# Thermal angular distribution of ions after a collisionless sheath

## Result

Ions of mass $M$ reach a flat wafer with one common normal energy $E$. Their two velocity components parallel to the wafer are Maxwellian with temperature $T_i$, written in energy units. The probability that an ion arrives within the angle $\theta$ of the wafer normal is

$$P(\theta)=1-\exp\!\left(-\frac{E}{T_i}\tan^2\theta\right),\qquad 0\le\theta<\frac{\pi}{2}.$$

The mean and the median follow from this law:

$$\langle\tan^2\theta\rangle=\frac{T_i}{E},\qquad \tan^2\theta_{1/2}=\frac{T_i}{E}\ln 2 .$$

A simple model that gives the law has two transverse velocity modes and one potential step. A general planar sheath gives the same law, as the comparison below proves.

**Conventions.** The $z$ axis points along the wafer normal, from the plasma into the wafer. The normal energy is $E=\tfrac12Mv_z^2$ at the wafer and excludes the transverse energy. The angle $\theta$ is measured from the normal, so that $\tan\theta=\sqrt{v_x^2+v_y^2}/v_z$. Probabilities are fractions of the arriving ions. The elementary charge is $e$, and the ions are singly charged.

**Premises.**

1. The ions make no collisions in the sheath, and there is no magnetic field.
2. The sheath potential depends on $z$ alone and is constant in time.
3. All ions enter the sheath with the same normal energy $E_0$.
4. At entry, $v_x$ and $v_y$ are independent Gaussian variables with mean zero and variance $T_i/M$. This distribution and the ion flux are the same at every point of the sheath edge.

**Numbers for gate etching.** Take $\mathrm{Cl_2^+}$ ions with $E=$ 30 eV and $T_i=$ 0.3 eV. Then $E/T_i=$ 100, and the law gives the following values.

| Quantity | Value |
|---|---|
| mean of $\tan^2\theta$ | 0.0100 |
| angle whose $\tan^2\theta$ equals the mean | 5.71° |
| median angle $\theta_{1/2}$ | 4.76° |
| fraction of ions within 5° | 0.535 |

The cone whose $\tan^2\theta$ equals the mean holds the fraction $1-1/\mathrm e$ of the ions, which is 0.632. Here $\mathrm e$ is the base of natural logarithms.

## A simple model: two modes and one step

### Definition

The sheath is shrunk to a potential step at $z=0$. The potential is $0$ on the plasma side and $-V$ on the wafer side, with $V>0$. An ion has three velocity components. The normal one has a fixed value on each side of the step. The other two, $v_x$ and $v_y$, are the random modes of the model.

The entry energy is assumed to be $E_0=$ 2 eV. The step that brings the normal energy to $E$ then has the height $V=(E-E_0)/e=$ 28 V.

### Solution

The force at the step points along $z$. It leaves $v_x$ and $v_y$ unchanged and raises the normal energy:

$$\tfrac12Mv_z^2=E_0+eV=E .$$

Behind the step the transverse velocities therefore keep their density

$$f(v_x,v_y)=\frac{M}{2\pi T_i}\exp\!\left(-\frac{M(v_x^2+v_y^2)}{2T_i}\right).$$

All ions have the same normal speed, so the weight $v_z$ that turns a density into a flux is a common factor. The arriving ions have the same transverse distribution $f$.

An ion arrives within $\theta$ if its transverse speed $u=\sqrt{v_x^2+v_y^2}$ does not exceed $v_z\tan\theta$. In polar coordinates the velocity element is $2\pi u\,du$, which gives

$$P(\theta)=\int_0^{v_z\tan\theta}\frac{Mu}{T_i}\,e^{-Mu^2/2T_i}\,du
=1-\exp\!\left(-\frac{Mv_z^2\tan^2\theta}{2T_i}\right).$$

Inserting $\tfrac12Mv_z^2=E$ yields the stated law. The mass cancels.

The mean follows from the variances of the two modes:

$$\langle\tan^2\theta\rangle=\frac{\langle v_x^2\rangle+\langle v_y^2\rangle}{v_z^2}
=\frac{2T_i/M}{2E/M}=\frac{T_i}{E}.$$

Setting $P=1/2$ gives $\exp(-E\tan^2\theta_{1/2}/T_i)=1/2$, and the logarithm gives the median.

### Numbers

With the mass of $\mathrm{Cl_2^+}$ given as 70.9 amu, the step raises the normal speed from 2.33 km/s to 9.04 km/s. Each transverse mode keeps its root-mean-square speed of 0.639 km/s.

The law also holds in front of the step if $E$ is replaced by $E_0$, because the transverse distribution is the same there. The median angle is 17.9° in front of the step and 4.76° behind it. The step narrows the distribution by lengthening $v_z$, while the transverse energy stays as it was.

### One mode is too few

With no transverse mode, every ion arrives at $\theta=0$. With $v_x$ alone, the angle is $\theta_x$, defined by $\tan\theta_x=v_x/v_z$. The tangent $\tan\theta_x$ is Gaussian with mean zero and variance $T_i/2E$, and

$$P_1(\lvert\theta_x\rvert\le\theta)=\operatorname{erf}\!\left(\sqrt{\frac{E}{T_i}}\,\tan\theta\right),\qquad
\langle\tan^2\theta_x\rangle=\frac{T_i}{2E}.$$

Both formulas differ from the stated result. Among models whose transverse modes are independent Gaussians of variance $T_i/M$, two is thus the smallest number of modes that gives the law.

The one-mode formula has a meaning of its own. It describes the angle projected onto the $xz$ plane, which is the cross-section of a long gate line running along $y$.

| Quantity | One mode, projected angle | Two modes, full angle |
|---|---|---|
| mean of the squared tangent | 0.00500 | 0.0100 |
| median of the absolute angle | 2.73° | 4.76° |
| fraction within 5° | 0.784 | 0.535 |

The projected fraction is the larger one. The condition $\lvert\theta_x\rvert\le\theta$ selects a wedge of directions, and this wedge contains the cone of half-angle $\theta$.

The one-mode curve climbs steeply from $\theta=0$, while the two-mode curve starts flat and stays below it until both approach 1. The curves show $P_1(\lvert\theta_x\rvert\le\theta)$ and $P(\theta)$ for $E=$ 30 eV and $T_i=$ 0.3 eV. They cross the level of one half at the two median angles, 2.73° and 4.76°.

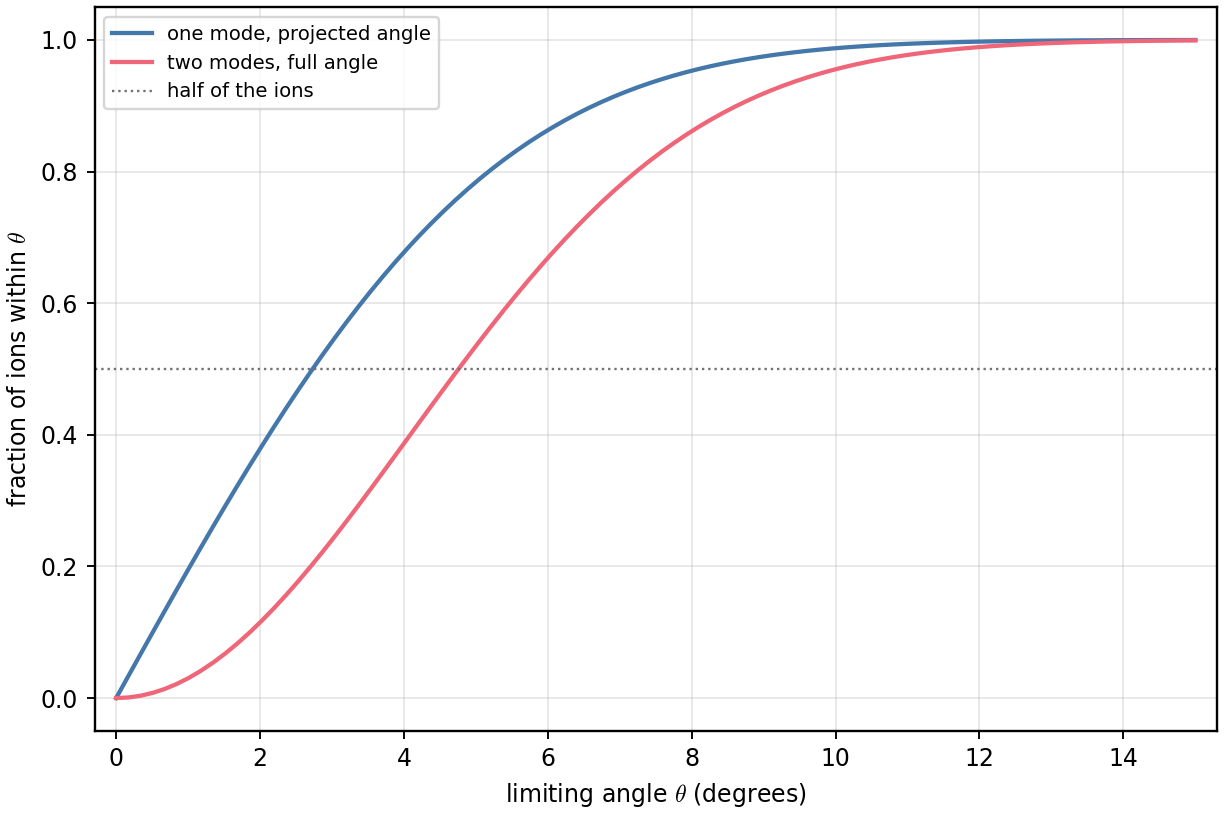

### The two halves of the ions

The scaled transverse energy $w=M(v_x^2+v_y^2)/2T_i=(E/T_i)\tan^2\theta$ has the density $e^{-w}$. The median $w=\ln2$ divides the ions into two groups of equal number. Their mean values of $w$ are

$$2\int_0^{\ln2}we^{-w}dw=1-\ln2,\qquad 2\int_{\ln2}^{\infty}we^{-w}dw=1+\ln2 .$$

The average of the two is 1, which is again $\langle\tan^2\theta\rangle=T_i/E$. In the example the inner half has a mean $\tan^2\theta$ of 0.00307, and the outer half has 0.0169. The outer half carries the fraction $(1+\ln2)/2=$ 0.847 of the transverse energy.

## Comparison with the general sheath

### Proof for any planar profile

Let the potential be $\Phi(z)$, with $\Phi=0$ at the sheath edge $z=0$ and $\Phi=-V$ at the wafer $z=s$. Between them the profile may have any smooth shape that lets the ions pass, which requires $E_0-e\Phi(z)>0$ throughout. The equations of motion are

$$M\dot v_x=0,\qquad M\dot v_y=0,\qquad M\dot v_z=-e\,\Phi'(z).$$

The first two conserve $v_x$ and $v_y$ for each ion. Multiplying the third by $v_z$ and integrating in time gives

$$\tfrac12Mv_z^2(z)=E_0-e\Phi(z),$$

so the normal energy at the wafer is $E=E_0+eV$ for every ion.

The transit time $\tau$ depends on the normal motion alone and is the same for all ions. An ion that lands at $(x,y)$ entered at $(x-v_x\tau,\,y-v_y\tau)$. The velocity distribution and the ion flux at entry do not depend on position, so this shift leaves the distribution at the wafer unchanged. The arriving ions have the transverse density $f$ and the normal energy $E$, as in the step model. The integral for $P(\theta)$ is then the same, which proves the result for the general sheath.

### A sheath of finite width

A parabolic profile $\Phi=-Vz^2/s^2$ shows what the step model leaves out. The normal motion obeys $\ddot z=\Omega^2z$ with $\Omega^2=(2e/M)\,V/s^2$. For an entry speed $v_0=\sqrt{2E_0/M}$ the solution is

$$z(t)=\frac{v_0}{\Omega}\sinh\Omega t,\qquad \tau=\frac1\Omega\,\operatorname{arsinh}\frac{\Omega s}{v_0}
=\frac1\Omega\,\operatorname{arsinh}\sqrt{\frac{eV}{E_0}} .$$

The arrival speed is $v_0\cosh\Omega\tau=\sqrt{v_0^2+\Omega^2s^2}=\sqrt{2E/M}$, equal to that of the step. For an assumed width $s=$ 1 mm the two sheaths compare as follows.

| Quantity | Step | Parabolic sheath |
|---|---|---|
| normal energy at the wafer | 30 eV | 30 eV |
| transit time | 0 | 0.233 µs |
| root-mean-square shift along $x$ | 0 | 0.149 mm |
| median angle | 4.76° | 4.76° |

The profile changes where an ion lands. It does not change the direction in which the ion arrives.

## Energy needed for a given cone

Solving the law for $E$ gives the normal energy at which a fraction $p$ of the ions arrives within $\theta$:

$$E=\frac{T_i}{\tan^2\theta}\,\ln\frac{1}{1-p}.$$

For $p=$ 0.9 and $\theta=$ 5° at the same $T_i$, the required energy is 90.2 eV. At fixed $p$ the tangent of the cone angle varies as $\sqrt{T_i/E}$. Halving it takes four times the normal energy or a quarter of the transverse temperature.

## Problems

**1. A gate trench.** A long trench runs along $y$. Its assumed depth is $d=$ 100 nm and its assumed width is $b=$ 20 nm. Ions enter on the centre line of the opening and fly straight, without forces inside the trench. Which fraction reaches the bottom without touching a side wall?

*Solution.* The displacement across the trench at the bottom is $d\tan\theta_x$. The ion misses the walls if $\lvert\tan\theta_x\rvert<b/2d$. The one-mode formula applies, because motion along $y$ leads to no wall:

$$P_{\rm bottom}=\operatorname{erf}\!\left(\sqrt{\frac{E}{T_i}}\,\frac{b}{2d}\right).$$

For the $\mathrm{Cl_2^+}$ ions above, the fraction is 0.843. The root-mean-square displacement at the depth $d$, with the walls disregarded, is $d\sqrt{T_i/2E}=$ 7.07 nm.

**2. Two normal energies.** Replace the single normal energy by two, $E_1$ and $E_2=2E_1$. Each belongs to half of the arriving ions, and the transverse distribution is the same for both groups. Find the mean and the median of $\tan^2\theta$.

*Solution.* The law holds within each group, so the probabilities are averaged:

$$P(\theta)=1-\tfrac12e^{-E_1\tan^2\theta/T_i}-\tfrac12e^{-2E_1\tan^2\theta/T_i}.$$

The mean is

$$\langle\tan^2\theta\rangle=\frac{T_i}{2}\left(\frac1{E_1}+\frac1{2E_1}\right)=\frac{3T_i}{4E_1}.$$

A single energy equal to the average $\bar E=3E_1/2$ gives the mean $T_i/\bar E=2T_i/(3E_1)$. The spread in normal energy thus raises the mean by the factor 1.125 over that of a single energy $\bar E$.

For the median, put $y=e^{-E_1\tan^2\theta/T_i}$. The condition $P=1/2$ becomes $y+y^2=1$, whose positive root is $y=(\sqrt5-1)/2$. Since $1/y=(1+\sqrt5)/2$,

$$\tan^2\theta_{1/2}=\frac{T_i}{E_1}\ln\frac{1+\sqrt5}{2}.$$

For an assumed $E_1=$ 20 eV the average energy is 30 eV. With $T_i=$ 0.3 eV, the mean of $\tan^2\theta$ is 0.0112 and the median angle is 4.86°. A single normal energy equal to $\bar E$ gives 0.0100 and 4.76°.